# Reading a Site Energy from an Orbit

Take a tight-binding chain of non-interacting electrons with equal hopping $t$ between neighbours. Host sites have energy zero. Among them, in irregular order, stand dimers: pairs of adjacent sites, both of energy $vt$. The number $v$ is hidden from us, and we want to recover it from the wave alone.

Set the electron's energy equal to that of the dimer sites, $E=vt$. Let $x$ be the amplitude on the last site of a unit (a host site or a dimer) and $y$ the amplitude on the next site. The chain equation, with hopping term $-t$, then gives two simple moves:

$$\text{host: }(x,y)\to(y,\,-vy-x),\qquad \text{dimer: }(x,y)\to(-x,-y).$$

Panel (a) records the pair after each unit for two chains with different $v$, both started from $(0,1)$.

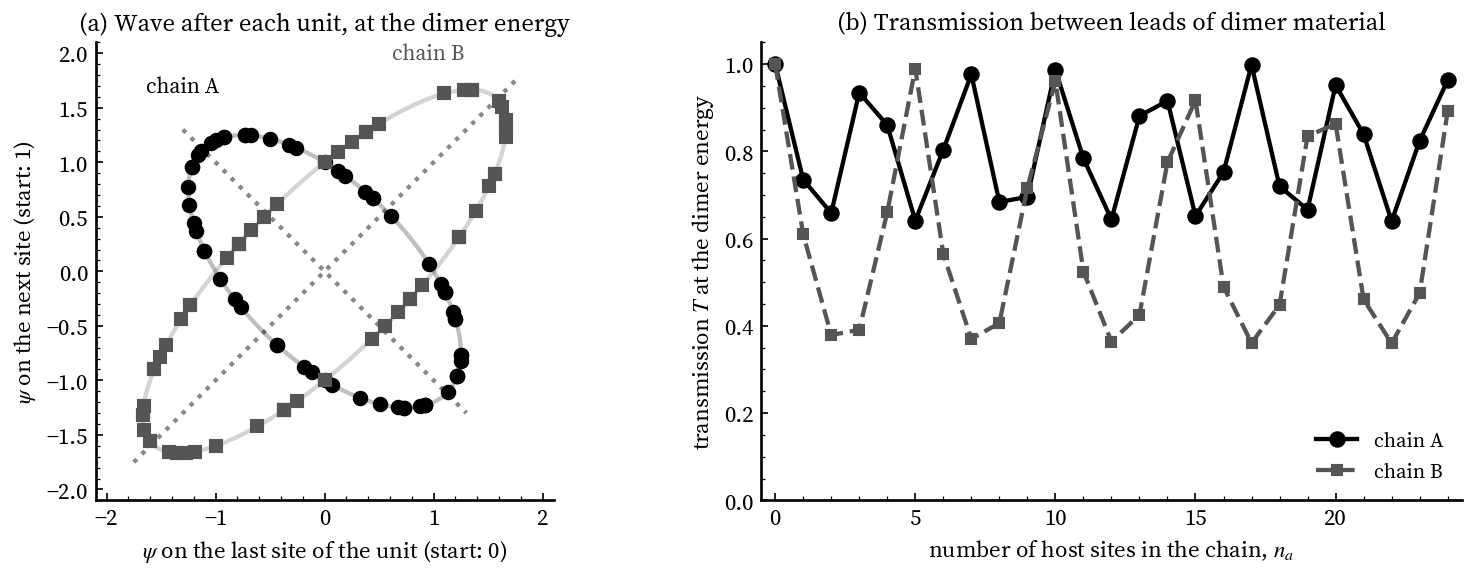

## The shape holds the parameter

The points jump about irregularly, yet each chain keeps to one closed curve. Substituting either move shows why: both leave $x^2+y^2+vxy$ unchanged. Its starting value is 1, so every point obeys

$$x^2+y^2+vxy=1 .$$

The order of the units decides where on the curve the wave lands next. The curve itself depends only on $v$.

The dotted diagonals are the axes of both ellipses, and along them the equation has a single unknown:

$$y=x:\;\; 2+v=\frac{1}{x^2},\qquad\qquad y=-x:\;\; 2-v=\frac{1}{x^2}.$$

Chain B (squares) cuts the rising diagonal near $x=1.6$, which gives $v\approx 1/1.6^2-2\approx-1.61$. Its cut with the falling diagonal, near $x=0.53$, gives $v\approx2-1/0.53^2\approx-1.56$. The two readings agree, but they don't deserve equal trust. An error $\delta x$ in the reading shifts $v$ by $2\,\delta x/x^3$. With $\delta x=0.05$, that is about 0.02 at the far cut and about 0.7 at the near one. The long axis is the one to measure.

The direction of the long axis supplies the sign of $v$. Along the rising diagonal, neighbouring amplitudes are equal, as in a long wave near the bottom of the host band, and $v$ is negative. Along the falling diagonal they are opposite, and $v$ is positive.

Now find $v$ for chain A from the far cut of its ellipse, and keep the value for the next step.

## A second measurement, blind to the sign

Panel (b) tests the result by transmission. The leads are now made of dimer material, so the energy $E=vt$ lies at the centre of their band. Since each dimer only reverses the sign of the wave, a chain with $n_a$ host sites transmits like an unbroken slab of $n_a$ host sites, whatever the arrangement:

$$T=\frac{1}{1+\sin^2(n_ak)\cot^2k},\qquad \cos k=-\frac v2 .$$

The sine squared never exceeds 1, so $T$ cannot fall below

$$T_{\text{floor}}=\sin^2k=1-\frac{v^2}{4}.$$

For chain B, the reading $v\approx-1.61$ predicts a floor of about 0.35; compare it with the lowest squares. Then insert your value for chain A and look at the lowest circles. They should lie at your predicted floor within the accuracy of your reading. In both chains the minima return to nearly the same level as host sites are added, instead of sinking with length.

Transmission alone would have left one question open. Replacing $v$ by $-v$ turns $k$ into $\pi-k$, which changes neither $\sin^2(n_ak)$ at whole $n_a$ nor $\cot^2k$. Panel (b) therefore fixes $|v|$ but not whether the dimer sites lie above or below the host energy. The tilt of the ellipse decides that, because it retains the relative sign of neighbouring amplitudes.

The closed orbit belongs to this one energy and to $|v|<2$. As $v$ approaches $-2$, the far cut on the rising diagonal runs off to infinity. At $v=-2$ the equation becomes $(x-y)^2=1$: the ellipse has opened into two parallel lines, and the amplitude can grow without bound.